# Temperature law of the spontaneous Si to SiO₂ selectivity

Spontaneous etching is the removal of a solid by neutral reactive species, without ion bombardment or light. The selectivity of silicon over silicon dioxide is the ratio of the speeds at which the two surfaces recede,

$$S=\frac{R_{\mathrm{Si}}}{R_{\mathrm{ox}}}.$$

Each etch rate $R_j$, with $j=\mathrm{Si}$ or $\mathrm{ox}$, is a thickness removed per unit time and is counted positive. Boltzmann's constant is $k$, temperatures are absolute, and activation energies are per reaction event, not per mole.

## Premises

1. **One etchant.** Both solids are etched by one species of halogen atom, of mass $m$. There is no other removal process and no deposition.
2. **Common supply.** The atoms arriving at either surface have the velocity distribution of a Maxwellian gas at rest, with number density $n$ and temperature $T_g$. These two quantities are the same for both surfaces.
3. **Common surface temperature.** Both solids are at the temperature $T$, which may differ from $T_g$.
4. **First-order Arrhenius kinetics.** The fraction of arriving atoms that leaves solid $j$ bound in volatile products is
   $$\varepsilon_j(T)=\varepsilon_{0j}\,e^{-E_j/kT}.$$
   The constants $\varepsilon_{0j}$ and $E_j$ do not depend on $T$, $T_g$, the flux or the time. We take $0<\varepsilon_{0j}\le 1$ and $E_j\ge 0$, so that $\varepsilon_j$ is a probability.
5. **Fixed stoichiometry and density.** Removing one silicon atom from solid $j$ consumes $\nu_j$ halogen atoms, and the solid holds $N_j$ silicon atoms per unit volume. Both are constants. For the oxide, $N_{\mathrm{ox}}$ is the number density of SiO₂ units.

The temperature law derived below holds over the range of temperature and flux in which these five premises are met.

## Step 1: the flux of halogen atoms

Let $v$ be the velocity component normal to the surface, positive toward it. By premise 2 its normalised distribution is

$$f(v)=\sqrt{\frac{m}{2\pi kT_g}}\;\exp\!\left(-\frac{mv^2}{2kT_g}\right).$$

An atom with $v>0$ reaches the surface within a time $dt$ if it starts within a distance $v\,dt$. Atoms with velocities between $v$ and $v+dv$ therefore contribute $n\,v\,f(v)\,dv$ arrivals per unit area and time. The substitution $w=mv^2/2kT_g$ gives $v\,dv=(kT_g/m)\,dw$, and the total flux is

$$\Gamma=n\int_0^\infty v f(v)\,dv=n\sqrt{\frac{m}{2\pi kT_g}}\;\frac{kT_g}{m}\int_0^\infty e^{-w}\,dw=n\sqrt{\frac{kT_g}{2\pi m}}. \tag{1}$$

No property of the solid enters Eq. (1), so both surfaces receive the same $\Gamma$.

## Step 2: from flux to etch rate

By premise 4, solid $j$ consumes $\varepsilon_j\Gamma$ halogen atoms per unit area and time. By premise 5 this removes $\varepsilon_j\Gamma/\nu_j$ silicon atoms. A surface receding at the speed $R_j$ loses $N_jR_j$ silicon atoms per unit area and time. Equating the two counts gives

$$R_j=\frac{\varepsilon_j\Gamma}{\nu_jN_j}=A_j\,\Gamma\,e^{-E_j/kT},\qquad A_j\equiv\frac{\varepsilon_{0j}}{\nu_jN_j}. \tag{2}$$

The prefactor $A_j$ is a constant with the dimension of a volume, so $A_j\Gamma$ is a speed.

If gas and wafer share one temperature, $T_g=T$, inserting Eq. (1) into Eq. (2) gives

$$R_j=A_j\sqrt{\frac{k}{2\pi m}}\;n\,T^{1/2}\,e^{-E_j/kT}. \tag{3}$$

The factor $T^{1/2}$ in Eq. (3) is part of the flux: it comes from the thermal speed of the atoms and is the same for both solids.

## Step 3: the selectivity

Divide Eq. (2) for silicon by Eq. (2) for the oxide:

$$S=\frac{A_{\mathrm{Si}}\,\Gamma\,e^{-E_{\mathrm{Si}}/kT}}{A_{\mathrm{ox}}\,\Gamma\,e^{-E_{\mathrm{ox}}/kT}}.$$

Premise 2 lets us cancel the flux, and with it the density $n$ and the square root of the gas temperature. Premise 3 lets us combine the two exponentials under one temperature. The result is

$$\boxed{S(T)=S_0\exp\!\left(\frac{\Delta E}{kT}\right)},\qquad \Delta E\equiv E_{\mathrm{ox}}-E_{\mathrm{Si}}, \tag{4}$$

with the prefactor

$$S_0\equiv\frac{A_{\mathrm{Si}}}{A_{\mathrm{ox}}}=\frac{\varepsilon_{0,\mathrm{Si}}}{\varepsilon_{0,\mathrm{ox}}}\,\frac{\nu_{\mathrm{ox}}N_{\mathrm{ox}}}{\nu_{\mathrm{Si}}N_{\mathrm{Si}}}. \tag{5}$$

Since $S$ compares thicknesses, it differs from the ratio of reaction probabilities by the second fraction in Eq. (5). Raising the flux speeds up both etches by the same factor and leaves $S$ unchanged.

## Step 4: the temperature dependence

The logarithm of Eq. (4) is $\ln S=\ln S_0+(\Delta E/k)(1/T)$. Both $S_0$ and $\Delta E$ are constants by premises 4 and 5, so

$$\boxed{\frac{d\ln S}{d(1/T)}=\frac{E_{\mathrm{ox}}-E_{\mathrm{Si}}}{k}}. \tag{6}$$

A plot of $\ln S$ against $1/T$ is a straight line with intercept $\ln S_0$. With $d(1/T)=-dT/T^2$, Eq. (6) becomes

$$\frac{d\ln S}{dT}=-\frac{\Delta E}{kT^2}. \tag{7}$$

If the oxide has the higher activation energy, $\Delta E>0$, cooling raises the selectivity. If $\Delta E<0$, cooling lowers it, and for $\Delta E=0$ it equals $S_0$ at each temperature.

Subtracting the values of $\ln S$ at two temperatures $T_1$ and $T_2$ removes the intercept:

$$\Delta E=\frac{k\,\ln\left[S(T_1)/S(T_2)\right]}{1/T_1-1/T_2}. \tag{8}$$

The two runs may have different fluxes, because the flux cancels within each run.

## Step 5: comparison with the slope of a single rate

Define the apparent activation energy of one solid from its own Arrhenius plot,

$$E_j^{\mathrm{app}}\equiv-k\,\frac{d\ln R_j}{d(1/T)}=kT^2\,\frac{d\ln R_j}{dT}.$$

The unit chosen for $R_j$ drops out of the derivative. Suppose that the flux varies as $\Gamma\propto T^q$ during a temperature series. Equation (2) then gives $\ln R_j=\text{const}+q\ln T-E_j/kT$, and hence

$$E_j^{\mathrm{app}}=E_j+q\,kT. \tag{9}$$

The exponent follows from Eq. (1) and from the quantity that is held fixed:

| Held fixed | Flux | $E_j^{\mathrm{app}}$ |
|---|---|---|
| flux $\Gamma$ | constant | $E_j$ |
| density $n$, with $T_g=T$ | $\propto T^{1/2}$ | $E_j+kT/2$ |
| partial pressure $p=nkT$, with $T_g=T$ | $\propto T^{-1/2}$ | $E_j-kT/2$ |

The slope of a single rate thus depends on how the series is run. The term $qkT$ is common to both solids, so $E_{\mathrm{ox}}^{\mathrm{app}}-E_{\mathrm{Si}}^{\mathrm{app}}=\Delta E$ in all three cases, in agreement with Eq. (6).

## Step 6: oxide loss in a release etch

Consider a stack of handle silicon, buried oxide and silicon membrane. The membrane is released by etching away the handle from the back, and the oxide shields it from the halogen atoms. We add three premises:

- The handle thickness $h$ ranges from $h_1$ to $h_2$ across the etched window.
- Each location etches as an independent planar surface.
- The temperature is constant. The flux is uniform over the window but may vary in time.

A silicon surface exposed from the start would have receded by $z(t)=\int_0^t R_{\mathrm{Si}}\,dt'$. At a location of thickness $h$ the oxide is uncovered at the time $t_h$ defined by $z(t_h)=h$. The etch ends at $t_e$, when $z(t_e)=H\equiv h_2+h_o$, where $h_o\ge0$ is the overetch expressed as a depth of silicon.

By Eq. (4), $R_{\mathrm{ox}}=R_{\mathrm{Si}}/S$ at each instant, with a constant $S$. As long as oxide remains, the thickness lost is

$$d(h)=\int_{t_h}^{t_e}R_{\mathrm{ox}}\,dt=\frac{z(t_e)-z(t_h)}{S}=\frac{H-h}{S}.$$

The loss is greatest where the handle is thinnest:

$$d_{\max}=\frac{L}{S},\qquad L\equiv h_2-h_1+h_o. \tag{10}$$

The time course of the flux has dropped out.

Let $d_a$ be the allowed loss, smaller than the oxide thickness. The condition $d_{\max}\le d_a$ is equivalent to $S\ge S_{\mathrm{req}}\equiv L/d_a$, or by Eq. (4) to $\Delta E/kT\ge\ln(S_{\mathrm{req}}/S_0)$.

Take $\Delta E>0$. If $S_{\mathrm{req}}\le S_0$, the logarithm is not positive and the condition sets no limit on $T$. If $S_{\mathrm{req}}>S_0$, it sets a ceiling:

$$T\le T_{\max}=\frac{\Delta E}{k\ln(S_{\mathrm{req}}/S_0)}. \tag{11}$$

At fixed flux the silicon rate does not decrease with $T$, since $E_{\mathrm{Si}}\ge0$. Its highest permitted value follows by inserting $T_{\max}$ into Eq. (2):

$$R_{\mathrm{Si}}^{\max}=A_{\mathrm{Si}}\,\Gamma\left(\frac{S_0}{S_{\mathrm{req}}}\right)^{E_{\mathrm{Si}}/\Delta E}. \tag{12}$$

## Numerical illustration: membrane release at 350 K

The etchant is atomic fluorine, of mass 19 amu, at a density of 5 × 10¹⁵ cm⁻³. Gas and wafer are at 350 K. The handle is between 45 and 50 µm thick and the overetch is 5 µm. The buried oxide is 500 nm thick, of which 400 nm may be lost.

The following parameters are assumed. They define a model silicon and a model oxide, and the results below belong to this model.

| Assumed parameter | Silicon | Oxide |
|---|---|---|
| $\varepsilon_{0j}$ | 0.1 | 0.01 |
| $E_j$ (eV) | 0.10 | 0.16 |
| $\nu_j$ | 4 | 4 |
| $N_j$ (cm⁻³) | 5 × 10²² | 2 × 10²² |

**Rates.** Equation (1) gives a flux of 7.81 × 10¹⁹ cm⁻² s⁻¹. With $kT$ = 30.2 meV, the reaction probabilities are 0.00363 on silicon and 4.97 × 10⁻⁵ on the oxide. By Eq. (2), silicon recedes at 14.2 nm/s and the oxide at 0.485 nm/s.

**Selectivity.** Equation (5) gives $S_0$ = 4. The difference $\Delta E$ = 60 meV contributes an exponential factor of 7.31, so $S$ = 29.2, equal to the ratio of the two rates. The slope in Eq. (6) is 696 K. By Eq. (7), $\ln S$ falls by 0.00568 per kelvin of warming at the working temperature.

**Oxide budget.** With $L$ = 10 µm, Eq. (10) gives a greatest loss of 342 nm, which leaves 158 nm of oxide under the membrane. Changing the wafer temperature at the same flux gives:

| $T$ (K) | $R_{\mathrm{Si}}$ (nm/s) | $S$ | $d_{\max}$ (nm) | Within the allowed loss |
|---|---|---|---|---|
| 300 | 8.16 | 40.7 | 245 | yes |
| 350 | 14.2 | 29.2 | 342 | yes |
| 400 | 21.5 | 22.8 | 439 | no |

**Temperature ceiling.** The required selectivity is $S_{\mathrm{req}}$ = 25, which exceeds $S_0$, so Eq. (11) applies and gives $T_{\max}$ = 380 K. At that temperature Eq. (12) gives a silicon rate of 18.4 nm/s. The model release at 350 K therefore meets its oxide budget with a margin of 30 K in wafer temperature.

How strongly does this ceiling depend on the assumed difference of activation energies? The plot shows $S(T)$ from Eq. (4) at fixed $S_0$ = 4 for the model value $\Delta E$ = 60 meV and for values 10 meV below and above it, with the oxide budget met wherever a curve lies above $S_{\mathrm{req}}$ = 25. The model curve crosses that level at $T_{\max}$ = 380 K; the larger difference raises the ceiling to 443 K, while the smaller lowers it to 317 K, below the working temperature of 350 K.

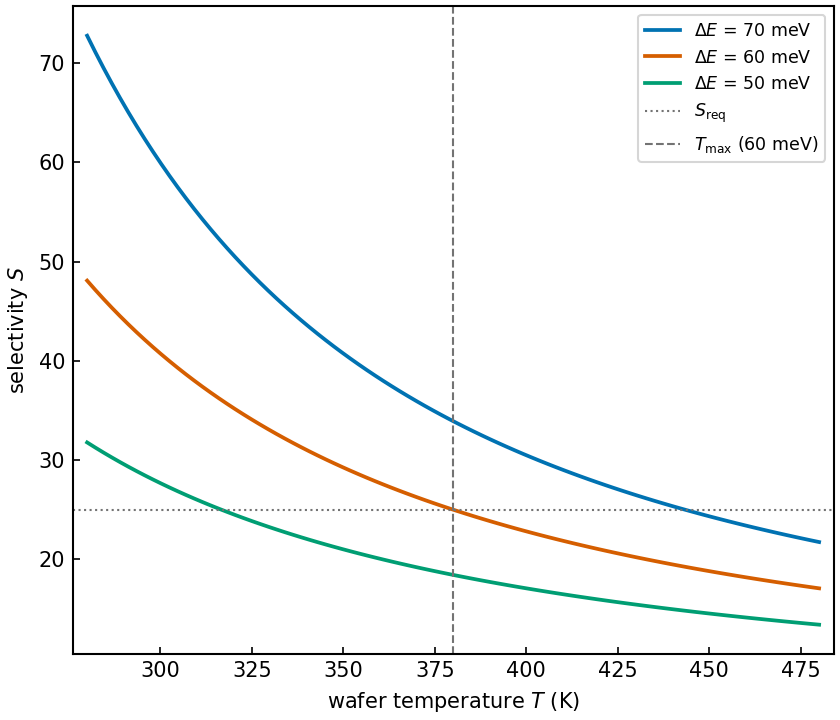

